# Error of a calculated surface phase boundary

A clean surface and an adlayer of fixed structure and coverage compete through

$$\tfrac12\mathrm{X_2(g)}+*\rightleftharpoons\mathrm{X}^*,$$

where $*$ is a free site. The gas is ideal, at pressure $p$ and temperature $T$, and $k$ is Boltzmann's constant. The reaction's Gibbs energy per adsorbed atom is $\Delta G(T,p)$, equal to $\Delta G^\circ(T)$ at the standard pressure $p^\circ$. The phase boundary lies at $\Delta G=0$.

Let $\delta$ mean calculated minus true. An error $\delta E$ in the adsorption energy per atom, independent of $T$ and $p$, adds to $\Delta G^\circ$; positive $\delta E$ means that the calculated binding is too weak.

Take N on Fe(100) with an error of 0.15 eV at 750 K, where $kT$ is 64.6 meV.

## The wrong attempt

**This attempt and its answer are wrong.** Subtract a pressure term for the gas consumed:

$$\Delta G=\Delta G^\circ-kT\ln(p/p^\circ).\tag{W1}$$

Set this to zero:

$$\ln(p/p^\circ)=\Delta G^\circ/kT.\tag{W2}$$

Add the error at fixed $T$:

$$\delta\ln p=\delta E/kT.\tag{W3}$$

The wrong answer is a boundary pressure too high by a factor of 10.2.

> **Predict:** should the boundary move if you write the reaction as $\mathrm{X_2}+2*\rightleftharpoons2\mathrm{X}^*$?

## The symptom

It should not, since the equilibrium is the same. The doubled reaction has standard Gibbs energy $2\Delta G^\circ$, with error $2\delta E$. It consumes one molecule, of chemical potential

$$\mu=\mu^\circ(T)+kT\ln(p/p^\circ).$$

Its boundary therefore obeys $2\Delta G^\circ-kT\ln(p/p^\circ)=0$ and shifts by twice the amount in (W3). An answer that changes with the way the equation is balanced contains a mistake.

> **Predict:** which of the three lines introduced it?

## The faulty line

It is (W1), which pairs the energy of one atom with the pressure term of a whole molecule. Each adsorbed atom removes half a molecule, so $\mu/2$ must be subtracted.

## The mended derivation

$$\Delta G=\Delta G^\circ-\tfrac12kT\ln(p/p^\circ).$$

The boundary is $\ln(p/p^\circ)=2\Delta G^\circ/kT$. This is linear in $\Delta G^\circ$, so for an error of any size

$$\boxed{\delta\ln p=\frac{2\,\delta E}{kT}}\qquad\text{at fixed }T.$$

> **Predict:** does the temperature shift at fixed pressure also carry a factor 2?

The adsorption entropy per atom at the boundary pressure is

$$\Delta S=-\left(\frac{\partial\Delta G}{\partial T}\right)_p=\Delta S^\circ+\tfrac12k\ln(p/p^\circ).$$

To first order, staying on the boundary requires $\delta E-\Delta S\,\delta T=0$. On the true boundary the adsorption enthalpy per atom is $\Delta H=T\Delta S$, so for $\Delta H\neq0$

$$\boxed{\delta T=\frac{\delta E}{\Delta S}=\frac{T\,\delta E}{\Delta H}}\qquad\text{at fixed }p.$$

No factor 2 appears, because doubling the reaction doubles both $\delta E$ and $\Delta H$.

## The size of the error

> **Predict:** does the repair double the pressure factor or square it?

| At 750 K | Wrong | Mended |
|---|---|---|
| $\delta\ln p$ | 2.32 | 4.64 |
| Shift in decades | 1.01 | 2.02 |
| $p_\text{calc}/p_\text{true}$ | 10.2 | 104 |

Doubling the logarithm squares the factor. The slip thus understates the pressure factor for N on Fe(100) by a factor of 10.2.

For the temperature shift, take a model adlayer with assumed, temperature-independent values of −1.0 eV for $\Delta H$ and −1.0 meV/K for $\Delta S^\circ$. Its true boundary at 750 K has $p/p^\circ$ equal to 4.4 × 10⁻⁴, where $\Delta S$ is −1.33 meV/K. At that pressure the model's $\delta T$ is -112.5 K: the underbound adlayer gives way to the clean surface at too low a temperature.

The boundary pressure $p/p^\circ$ of this model is plotted against temperature, without and with the error $\delta E$ of 0.15 eV; the adlayer is stable above each boundary and the clean surface below it. At 750 K the calculated boundary lies above the true one by a factor of 104, while the wrong shift (W3) covers only half that distance on the logarithmic axis. Read horizontally, the same displacement is $\delta T$: the calculated boundary reaches 4.4 × 10⁻⁴ already at 637.5 K.

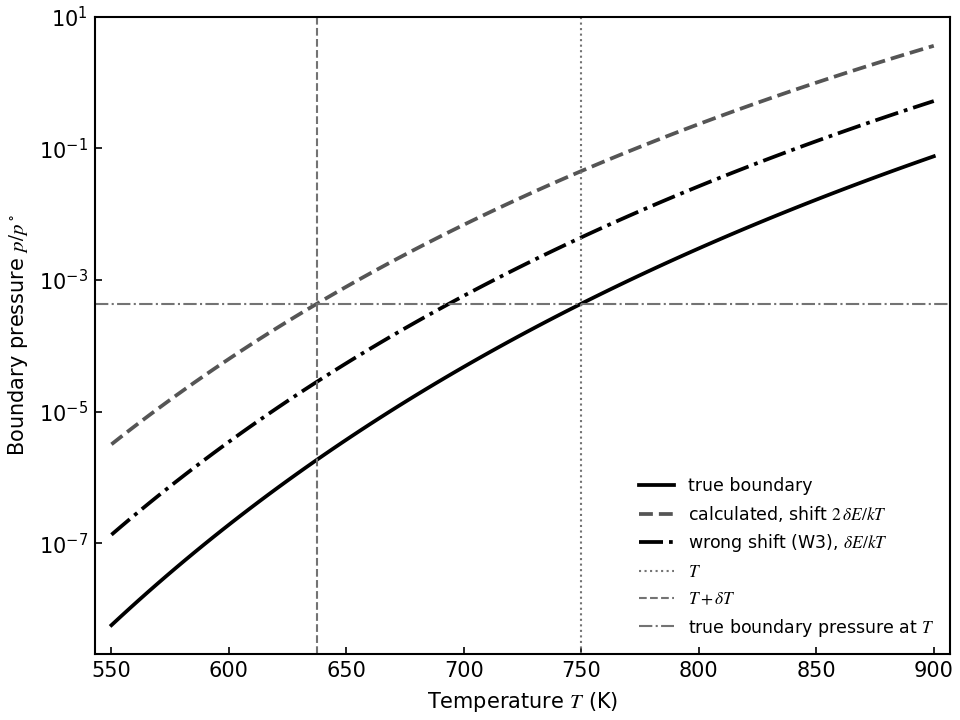

